# Viscosity-conductivity criterion for laminar nanofluids

## Problem

A liquid coolant flows through a round channel in a cold plate under a chip. Its thermal conductivity is $k_0$ and its viscosity is $\mu_0$. Particles are added at volume fraction $\phi$, which changes these properties to

$$k=k_0(1+\alpha\phi),\qquad \mu=\mu_0(1+\beta\phi),\qquad \alpha>0,\; \beta>0 .$$

The volume flow rate $Q$, the channel length $L$ and the heat transfer coefficient $h$ are prescribed. The channel diameter is changed so that $h$ keeps its prescribed value. Show that, to first order in $\phi$, the particles lower the pumping power if and only if $\beta<4\alpha$. Then evaluate the change for a model suspension of copper particles in synthetic oil.

## Premises and conventions

1. The suspension is a homogeneous, incompressible Newtonian liquid with uniform properties. It does not slip at the wall.
2. The flow is steady and laminar. The velocity and temperature profiles are fully developed over the whole length $L$, so any entrance region lies upstream of it.
3. The channel has radius $R$ and diameter $D=2R$. The wall supplies a uniform heat flux $q''$, counted positive into the liquid. Viscous heating is left out of the energy equation.
4. The heat capacity per volume, $\rho c$, is the same with and without particles.
5. The coefficient $h$ is defined by $q''=h(T_w-T_m)$, where $T_w$ is the wall temperature and $T_m$ is the mean temperature weighted with the local velocity.
6. The pumping power is the hydraulic power $P=Q\,\Delta p$, where $\Delta p>0$ is the pressure drop caused by friction over $L$.

## Step 1: Pumping power at a given radius

Consider the coaxial cylinder of liquid with radius $r$ and length $L$. The flow does not accelerate, so the pressure force balances the viscous force on the cylinder's side:

$$\pi r^2\,\Delta p=2\pi rL\left(-\mu\frac{du}{dr}\right)
\quad\Rightarrow\quad \frac{du}{dr}=-\frac{\Delta p\,r}{2\mu L}.$$

Integration with $u(R)=0$ gives

$$u(r)=\frac{\Delta p}{4\mu L}\,(R^2-r^2).$$

The flow rate is the integral of $u$ over the cross-section:

$$Q=\int_0^R u\,2\pi r\,dr=\frac{\pi R^4\,\Delta p}{8\mu L}.$$

Solving for $\Delta p$ and multiplying by $Q$ yields

$$P=\frac{8\mu LQ^2}{\pi R^4}. \tag{1}$$

With the mean velocity $U=Q/(\pi R^2)$, the velocity profile becomes

$$u=2U(1-s^2),\qquad s=\frac rR . \tag{2}$$

## Step 2: Heat transfer coefficient at a given radius

**Axial temperature gradient.** In a thermally developed flow the ratio $(T_w-T)/(T_w-T_m)$ depends on $r$ alone. The wall flux $q''=k\,(\partial T/\partial r)_{r=R}$ is therefore $T_w-T_m$ times a constant, so $h$ does not vary along the channel. Since $q''$ is uniform, $T_w-T_m=q''/h$ is also constant along $x$. It follows that $T_w-T$ depends on $r$ alone, and

$$\frac{\partial T}{\partial x}=\frac{dT_w}{dx}=\frac{dT_m}{dx}.$$

A heat balance on a slice of the channel fixes this gradient:

$$\rho c\,U\,\pi R^2\,\frac{dT_m}{dx}=2\pi R\,q''
\quad\Rightarrow\quad \rho c\,U\,\frac{dT_m}{dx}=\frac{2q''}{R}.$$

The gradient is independent of $x$, so axial conduction contributes $k\,\partial^2T/\partial x^2=0$.

**Radial profile.** The energy equation is

$$\rho c\,u\,\frac{\partial T}{\partial x}=\frac{k}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).$$

Inserting the velocity profile (2) and the gradient, and using $s$ as the variable, gives

$$\frac1s\frac{\partial}{\partial s}\left(s\frac{\partial T}{\partial s}\right)=\frac{4q''R}{k}(1-s^2).$$

Multiply by $s$ and integrate from the axis, where $s\,\partial T/\partial s=0$. Division by $s$ then gives

$$\frac{\partial T}{\partial s}=\frac{q''R}{k}\,(2s-s^3).$$

At $s=1$ this equals $q''R/k$, which agrees with the prescribed wall flux. Integration from $s$ to 1 gives

$$T_w-T=\frac{q''R}{k}\left(\frac34-s^2+\frac{s^4}{4}\right).$$

**Velocity-weighted mean.** The area element divided by the total area is $2s\,ds$, and the velocity weight is $u/U=2(1-s^2)$. Hence

$$T_w-T_m=\frac{q''R}{k}\int_0^1 2(1-s^2)\left(\frac34-s^2+\frac{s^4}{4}\right)2s\,ds .$$

With $t=s^2$ and $2s\,ds=dt$, the integral becomes

$$2\int_0^1\left(\frac34-\frac{7t}{4}+\frac{5t^2}{4}-\frac{t^3}{4}\right)dt
=2\left(\frac34-\frac78+\frac5{12}-\frac1{16}\right)=\frac{11}{24}.$$

The definition of $h$ now gives

$$h=\frac{24}{11}\,\frac kR=\frac{48}{11}\,\frac kD . \tag{3}$$

The heat capacity has cancelled from $h$, and it does not occur in (1). Premise 4 serves to keep the rise of the mean liquid temperature, $\dot q/(\rho cQ)$, unchanged when the total heat load $\dot q$ is unchanged.

## Step 3: Adjust the diameter to keep $h$

Equation (3) fixes the radius once $h$ is prescribed:

$$R=\frac{24}{11}\,\frac kh .$$

Let the subscript 0 denote the particle-free liquid. At equal $h$,

$$\frac{D}{D_0}=\frac{R}{R_0}=\frac{k}{k_0}=1+\alpha\phi . \tag{4}$$

Since $\alpha>0$, the channel is enlarged. Substituting the radius into (1) gives the pumping power in terms of the prescribed quantities:

$$P=\frac{8LQ^2}{\pi}\left(\frac{11h}{24}\right)^4\frac{\mu}{k^4}. \tag{5}$$

At fixed $Q$, $L$ and $h$, the liquid enters through $\mu/k^4$. One power of the conductivity enlarges the radius, and the fourth power of the radius divides the pumping power.

## Step 4: Compare the two liquids

Equation (5) and the property laws give the power ratio

$$\Pi(\phi)=\frac{P}{P_0}=\frac{1+\beta\phi}{(1+\alpha\phi)^4}. \tag{6}$$

Its derivative is

$$\Pi'(\phi)=\frac{\beta}{(1+\alpha\phi)^4}-\frac{4\alpha(1+\beta\phi)}{(1+\alpha\phi)^5},
\qquad \Pi'(0)=\beta-4\alpha .$$

Therefore

$$\Pi(\phi)=1+(\beta-4\alpha)\phi+O(\phi^2),$$

and the first-order change in power is a reduction if and only if

$$\boxed{\beta<4\alpha}.$$

## Step 5: What the criterion says at finite $\phi$

Expanding the fourth power in (6) gives

$$1-\Pi=\frac{\phi\,F(\phi)}{(1+\alpha\phi)^4},\qquad
F(\phi)=4\alpha-\beta+6\alpha^2\phi+4\alpha^3\phi^2+\alpha^4\phi^3 .$$

The sign of $F$ decides whether power is saved. As long as the two linear property laws hold, there are three cases:

- **$\beta<4\alpha$.** Every term of $F$ that contains $\phi$ is positive, and so is $4\alpha-\beta$. The power is lowered at every $\phi>0$.
- **$\beta=4\alpha$.** The first-order change vanishes. The remaining terms still make $F>0$, and $\Pi-1=-6\alpha^2\phi^2+O(\phi^3)$.
- **$\beta>4\alpha$.** Here $F(0)<0$, and $F$ increases strictly and without bound. It has one positive zero $\phi_*$. The particles raise the power for $0<\phi<\phi_*$, hence in the dilute limit.

At a finite fraction $\phi$, the value of $\beta$ at which the power is unchanged follows from $\Pi=1$:

$$\beta_*(\phi)=\frac{(1+\alpha\phi)^4-1}{\phi}=4\alpha+6\alpha^2\phi+4\alpha^3\phi^2+\alpha^4\phi^3 . \tag{7}$$

This value tends to $4\alpha$ as $\phi\to0$.

The plot below shows the power ratio (6) against $\phi$ for an assumed $\alpha=$ 3, with $\beta$ below, equal to and above $4\alpha$, at fixed $Q$, $L$ and $h$. The lowest curve falls from the start, and the middle one leaves $P/P_0=1$ with a horizontal tangent before it falls. The highest curve first rises and crosses $P/P_0=1$ again at $\phi_*$, beyond which power is saved.

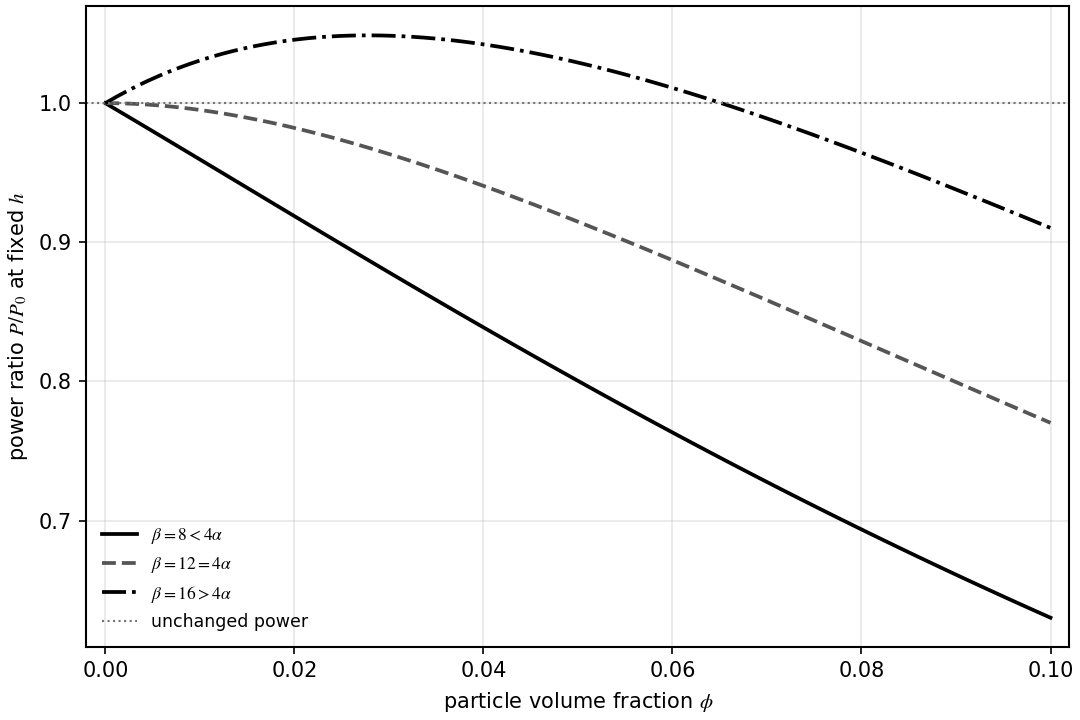

## Step 6: The role of the enlarged diameter

If the diameter stayed at $D_0$, equation (1) would give $P/P_0=1+\beta\phi>1$, and equation (3) would give $h/h_0=1+\alpha\phi$. The particles would raise both the power and the heat transfer coefficient. The saving arises when the surplus in $h$ is exchanged for a wider channel.

Keeping $h$ differs from keeping the thermal conductance of the whole wall. By (3), that conductance is

$$h\,\pi DL=\frac{48}{11}\,\pi kL,$$

which does not depend on the diameter. With $h$ fixed and the channel widened, it grows by the factor $1+\alpha\phi$ because the wall area grows. The criterion $\beta<4\alpha$ belongs to the requirement of a fixed $h$.

## Numerical illustration: copper particles in synthetic oil

The prescribed conditions for one channel are $h=$ 1200 W/(m² K), $Q=$ 10 mm³/s, $L=$ 50 mm and $\phi=$ 0.02.

The suspension is a model with assumed parameters. The assumed oil properties are $k_0=$ 0.14 W/(m K) and $\mu_0=$ 0.01 Pa s. The assumed coefficients for the particles are $\alpha=$ 3 and $\beta=$ 8. The results below belong to this model.

**Criterion.** Here $4\alpha=$ 12, which is larger than $\beta$, so the power must fall.

**Properties.** The conductivity rises by the factor $1+\alpha\phi=$ 1.06 and the viscosity by the factor $1+\beta\phi=$ 1.16.

**Diameter and power.** Equations (3) and (1) give:

| Case | $D$ (mm) | $h$ (W/(m² K)) | $\Delta p$ (kPa) | $P$ (mW) |
|---|---|---|---|---|
| Oil | 0.509 | 1200 | 3.03 | 0.0303 |
| Suspension, same diameter | 0.509 | 1272 | 3.52 | 0.0352 |
| Suspension, enlarged diameter | 0.540 | 1200 | 2.79 | 0.0279 |

**Power ratio.** Equation (6) gives

$$\frac{P}{P_0}=\frac{1+\beta\phi}{(1+\alpha\phi)^4}=$$ 0.919.

The pumping power falls by 8.12 %. The first-order formula $(4\alpha-\beta)\phi$ gives a reduction of 8 %. By (7), the power at this particle fraction would be unchanged for $\beta_*=$ 13.1.